# How do I get an excitation energy from static screening and an electron count?

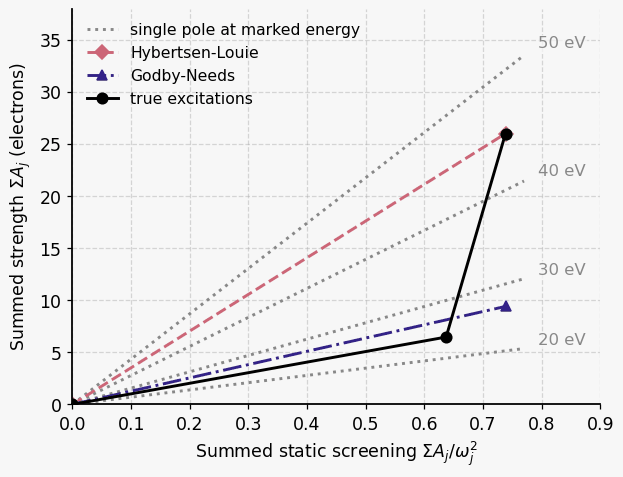

**Question:** One axis is the response to a static field, the other counts electrons. How do I get energies from that, and decide which one-pole fit to use for the low-energy excitation?

**Answer:** Use the slopes. An excitation with energy $\omega_j$ and strength $A_j$ moves the black path up by $A_j$ and right by $A_j/\omega_j^2$. Rise divided by run is therefore $\omega_j^2$, apart from a unit conversion.

The dotted guides supply the conversion. At 0.70 across, the 50 eV guide is at about 30.5 electrons, so its slope is 43.6. Since $50^2/43.6\approx57$, multiply any slope by 57 to get eV².

Now take the steep black segment. It rises about 19.5 electrons over a run of about 0.10:

$$\omega\approx\sqrt{57\times19.5/0.10}\ \text{eV}\approx105\ \text{eV}.$$

The run is short, so misreading it by 0.01 shifts the answer by about 5 eV. This segment carries three quarters of the strength but only about a seventh of the screening.

For lines starting at the origin, you can skip the arithmetic and compare them with the guides. Do this for the first black segment, then for the red dashed Hybertsen-Louie line. That fit is required to match both totals, so it runs straight to the end of the black path. Its slope averages the two black slopes and matches neither: there is no excitation at its energy.

The blue Godby-Needs fit matches the static screening and the response at one imaginary frequency, but not the electron count. Compare its slope with the first black segment, and you have your decision: **choose Godby-Needs for the low-energy excitation**. The height of its triangle shows the price in total strength.

These energies belong to a two-oscillator model of zinc oxide with rounded parameters, not to a calculation of the real crystal.